Most probable occupations and entropy of ideal quantum gases

1. Premises and notation

P1. The particles are identical, do not interact and occupy a fixed volume. A microstate is specified by the number of particles in each one-particle state, with spin or polarisation included in the state label. That number is 0 or 1 for fermions and any non-negative integer for bosons.

P2. The one-particle states form a fixed number M of cells. Cell j has gⱼ states of energy εⱼ, and at least two of the εⱼ differ. A distribution is a list of the particle numbers Nⱼ in the cells, and nⱼ = Nⱼ/gⱼ is the occupation per state. Sums and products run over the cells.

P3. The gas is isolated, with particle number N and energy E:

    Σ gⱼnⱼ = N,    Σ gⱼnⱼεⱼ = E.    (1)

Since the Nⱼ are integers, we admit every N-particle microstate whose energy E′ lies in the window |E′ − E| ≤ Σ|εⱼ|. All Ω admitted microstates are equally probable. The entropy is S = k ln Ω, with k the Boltzmann constant.

P4. The cells are large: the gⱼ, N and E are proportional to a scale factor λ, which tends to infinity at fixed εⱼ. Their ratios are such that (1) has an interior solution, meaning real nⱼ with all nⱼ > 0 and, for fermions, all nⱼ < 1.

We write η = +1 for fermions and η = −1 for bosons, set 0 ln 0 = 0, and use O(ln λ) for a term whose magnitude is bounded by a constant times ln λ.

2. Counting the microstates

For fermions, a microstate of cell j is a choice of the Nⱼ filled states among gⱼ. For bosons, it corresponds one to one to a row of Nⱼ identical marks and gⱼ − 1 dividers, the dividers separating the gⱼ states. Choosing the positions of the marks gives the count. Thus

    fermions:  Wⱼ = gⱼ! / [Nⱼ! (gⱼ − Nⱼ)!],
    bosons:    Wⱼ = (Nⱼ + gⱼ − 1)! / [Nⱼ! (gⱼ − 1)!].    (2)

The cells are filled independently, and exchanging identical particles between cells makes no new microstate. A distribution therefore contains W = Π Wⱼ microstates and has probability W/Ω. The most probable distribution is the one with the largest ln W.

3. The logarithm of the count

Because ln t increases with t, the sum ln m! = ln 1 + … + ln m lies between ∫₁ᵐ ln t dt and that integral plus ln m. This gives Stirling's formula with a bounded remainder for m ≥ 1:

    ln m! = m ln m − m + r,    1 ≤ r ≤ 1 + ln m.    (3)

For m = 0 the same form holds with r = 0. Every factorial in (2) has an argument of at most a constant times λ, so every remainder is O(ln λ).

For fermions the terms linear in m cancel, leaving

    ln Wⱼ = gⱼ ln gⱼ − Nⱼ ln Nⱼ − (gⱼ − Nⱼ) ln(gⱼ − Nⱼ) + O(ln λ).

For bosons, write Wⱼ as (Nⱼ + gⱼ)!/(Nⱼ! gⱼ!) times gⱼ/(Nⱼ + gⱼ). The last factor has a bounded logarithm, and the linear terms again cancel:

    ln Wⱼ = (Nⱼ + gⱼ) ln(Nⱼ + gⱼ) − Nⱼ ln Nⱼ − gⱼ ln gⱼ + O(ln λ).

On substituting Nⱼ = gⱼnⱼ, the terms in ln gⱼ cancel in both cases. Summing over cells gives

    ln W = Φ + O(ln λ),    Φ = Σ gⱼ s(nⱼ),    (4)

    s(n) = −n ln n − η(1 − ηn) ln(1 − ηn).    (5)

4. Maximising under the constraints

We first maximise Φ over real nⱼ; section 5 returns to integer Nⱼ. Using η² = 1, the derivatives of (5) are

    s′(n) = ln[(1 − ηn)/n],    s″(n) = −1/[n(1 − ηn)] < 0.    (6)

Hence Φ is strictly concave. The occupations allowed by P1 and (1) form a closed, bounded, convex set, on which the continuous function Φ has a single maximum.

This maximum is interior. To see why, start at a boundary point and move in a straight line toward the interior solution of P4, which preserves (1). By (6), s′ → +∞ as n → 0 and, for fermions, s′ → −∞ as n → 1. Each occupation leaving the boundary thus contributes an infinite positive initial slope, while the others contribute finite slopes, so Φ rises.

At the interior maximum, denoted n̄ⱼ, we use Lagrange multipliers α and β for the two constraints. Setting the derivative of Φ − α Σ gⱼnⱼ − β Σ gⱼnⱼεⱼ with respect to nⱼ to zero and dividing by gⱼ gives

    s′(n̄ⱼ) = α + βεⱼ.    (7)

By (6) this reads 1/n̄ⱼ − η = exp(α + βεⱼ), so

    n̄ⱼ = 1/[exp(α + βεⱼ) + η].    (8)

The multipliers are fixed by inserting (8) into (1). Dividing Φ and (1) by λ removes the scale from the problem. The n̄ⱼ are therefore independent of λ, and the maximum value Φ₀ is proportional to λ.

5. From the maximum to the entropy

Define the gap between the tangents to s at the n̄ⱼ and s itself:

    D = Σ gⱼ [s(n̄ⱼ) + s′(n̄ⱼ)(nⱼ − n̄ⱼ) − s(nⱼ)].

By strict concavity each bracket is positive unless nⱼ = n̄ⱼ, where it vanishes. For an admitted distribution, (7) turns the sum of the linear terms into β(E′ − E), because its particle number is N. Therefore

    Φ = Φ₀ + β(E′ − E) − D.    (9)

The window in P3 does not grow with λ, so no admitted distribution has ln W above Φ₀ + O(ln λ).

Now round each gⱼn̄ⱼ up or down to an integer, keeping the total N. The energy changes by at most Σ|εⱼ|, so this distribution is admitted. Each occupation changes by less than 1/gⱼ, so D, being of second order in these changes, tends to zero. The largest count thus satisfies ln Wₘₐₓ = Φ₀ + O(ln λ).

Each Nⱼ takes at most N + 1 values, so there are at most (N + 1)ᴹ distributions, and

    Wₘₐₓ ≤ Ω ≤ (N + 1)ᴹ Wₘₐₓ.

Taking logarithms gives ln Ω = Φ₀ + O(ln λ). Since (ln λ)/λ → 0, the entropy in the limit P4 is S = kΦ₀:

    fermions:  S = −k Σ gⱼ [n̄ⱼ ln n̄ⱼ + (1 − n̄ⱼ) ln(1 − n̄ⱼ)],    (10)

    bosons:    S = k Σ gⱼ [(1 + n̄ⱼ) ln(1 + n̄ⱼ) − n̄ⱼ ln n̄ⱼ].    (11)

If some nⱼ differs from n̄ⱼ by at least a fixed amount, D grows at least in proportion to λ. By (4) and (9), such a distribution has a probability exponentially small in λ, whereas the number of distributions is bounded by a power of λ. In the limit, the n̄ⱼ are therefore both the most probable and the mean occupations.

6. Identifying the multipliers

Put wⱼ = gⱼn̄ⱼ(1 − ηn̄ⱼ) > 0. Differentiating (8) gives gⱼ dn̄ⱼ = −wⱼ(dα + εⱼ dβ). The Jacobian of (N, E) with respect to (α, β) is then (Σ wⱼ)(Σ wⱼεⱼ²) − (Σ wⱼεⱼ)², which is positive by the Cauchy–Schwarz inequality and P2. The n̄ⱼ are consequently differentiable functions of N and E.

Vary N and E at fixed gⱼ and εⱼ, that is, at fixed volume. Equations (7) and (1) give

    dS/k = Σ gⱼ s′(n̄ⱼ) dn̄ⱼ = α dN + β dE.

Temperature T and chemical potential μ are defined by dS = (dE − μ dN)/T at fixed volume. Taking energies for which β > 0 and comparing coefficients, we find β = 1/(kT) and α = −βμ. Equation (8) becomes

    n̄ⱼ = 1/{exp[β(εⱼ − μ)] ± 1},    (12)

with plus for fermions (Fermi–Dirac) and minus for bosons (Bose–Einstein). For bosons s′ is positive, so (7) requires μ to lie below every εⱼ.

7. The dilute limit

The difference s(n) − n(1 − ln n) vanishes at n = 0, and by (6) its derivative is ln(1 − ηn). Expanding this logarithm for n < 1 and integrating term by term gives

    s(n) = n(1 − ln n) − ηn²/2 − n³/6 − … .    (13)

The ratio of the second term to the first has magnitude n/[2(1 − ln n)], which vanishes as n → 0. When all n̄ⱼ ≪ 1, both (10) and (11) therefore reduce to

    S ≈ k Σ gⱼ n̄ⱼ(1 − ln n̄ⱼ).    (14)

Likewise, (12) can be written n̄ⱼ/(1 − ηn̄ⱼ) = exp[−β(εⱼ − μ)], which reduces to the Maxwell–Boltzmann form n̄ⱼ ≈ exp[−β(εⱼ − μ)] for either sign.

The entropy per state s of (5), in units of k, is plotted against the occupation n for bosons and fermions, together with the dilute form n(1 − ln n). The three curves merge as n → 0; at larger n the boson curve lies above the dilute form and the fermion curve below it, as the second term of (13) indicates. The boson entropy keeps rising, whereas the fermion entropy peaks at ln 2 for n = 1/2 and returns to zero when every state is filled.

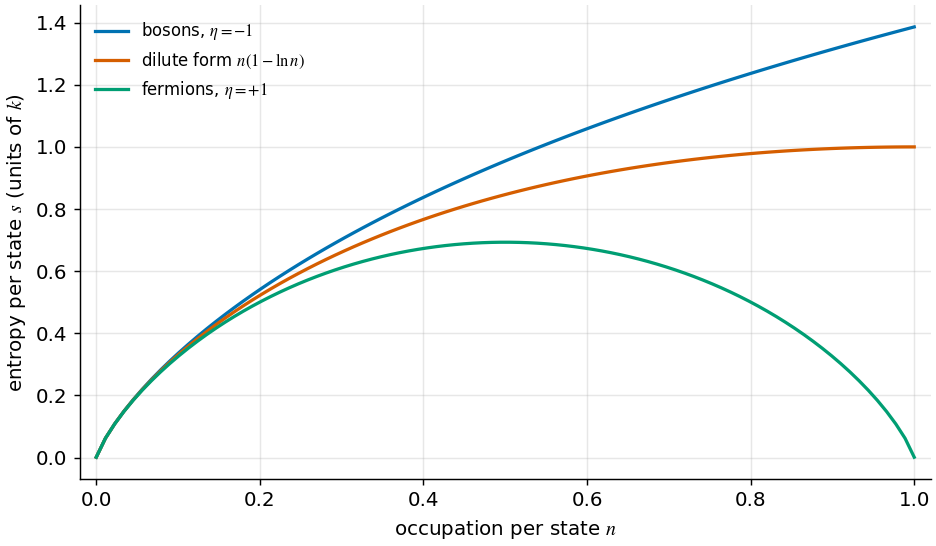

8. Phonons

A harmonic mode with quantum εⱼ > 0 holds any non-negative integer number of phonons, so the boson count applies. We measure E from the zero-point energy and drop the constraint on N, admitting any total number of phonons.

The energy window bounds that total by (E + Σ εⱼ) divided by the smallest εⱼ. This bound grows linearly with λ and replaces N in the count of distributions. Sections 4 to 6 then go through without the multiplier α, so (11) holds, and (12) holds with μ = 0. A single mode energy now suffices, because dE/dβ = −Σ wⱼεⱼ² is nonzero.

With x = ε/(kT) for a mode of quantum ε, we have ln[(1 + n̄)/n̄] = x and 1 + n̄ = 1/(1 − e⁻ˣ). Regrouping s as n̄ ln[(1 + n̄)/n̄] + ln(1 + n̄) gives

    n̄ = 1/(eˣ − 1),    s = x/(eˣ − 1) − ln(1 − e⁻ˣ).    (15)

9. Illustration: Einstein phonons in diamond at 300 K

In the Einstein model a crystal of L atoms has g = 3L harmonic modes with one common quantum ε = hcσ, where h is the Planck constant, c the speed of light and σ the wavenumber. We assume that every mode has the transverse optical wavenumber of diamond, σ = 1332 cm⁻¹ (compiled value, listed in arXiv:cond-mat/0412643, temperature not stated). The results below belong to this model.

The modes form one cell, and we choose its energy E = gεn̄ so that T = 300 K. Then ε = 165 meV and x = 6.39, and (15) gives

    n̄ = 0.00168 phonons per mode,
    s = 0.012441.

With R the gas constant, one mole of atoms has the thermal energy 3RTxn̄ = 80.5 J/mol and the entropy 3Rs = 0.310 J/(mol K).

Since n̄ ≪ 1, the dilute form (14) applies and gives n̄(1 − ln n̄) = 0.012440 per mode in units of k. This falls short of s by 1.42 × 10⁻⁶, in agreement with the boson term n̄²/2 = 1.42 × 10⁻⁶ of (13).

For a direct count, take an assumed size of L = 10⁶ atoms. The integer nearest to gn̄ is N₁ = 5052 phonons. The boson formula (2) gives ln W = 37316.1, while (4) gives Φ = g s(N₁/g) = 37321.3. At this size Φ exceeds ln W by a fraction 1.4 × 10⁻⁴.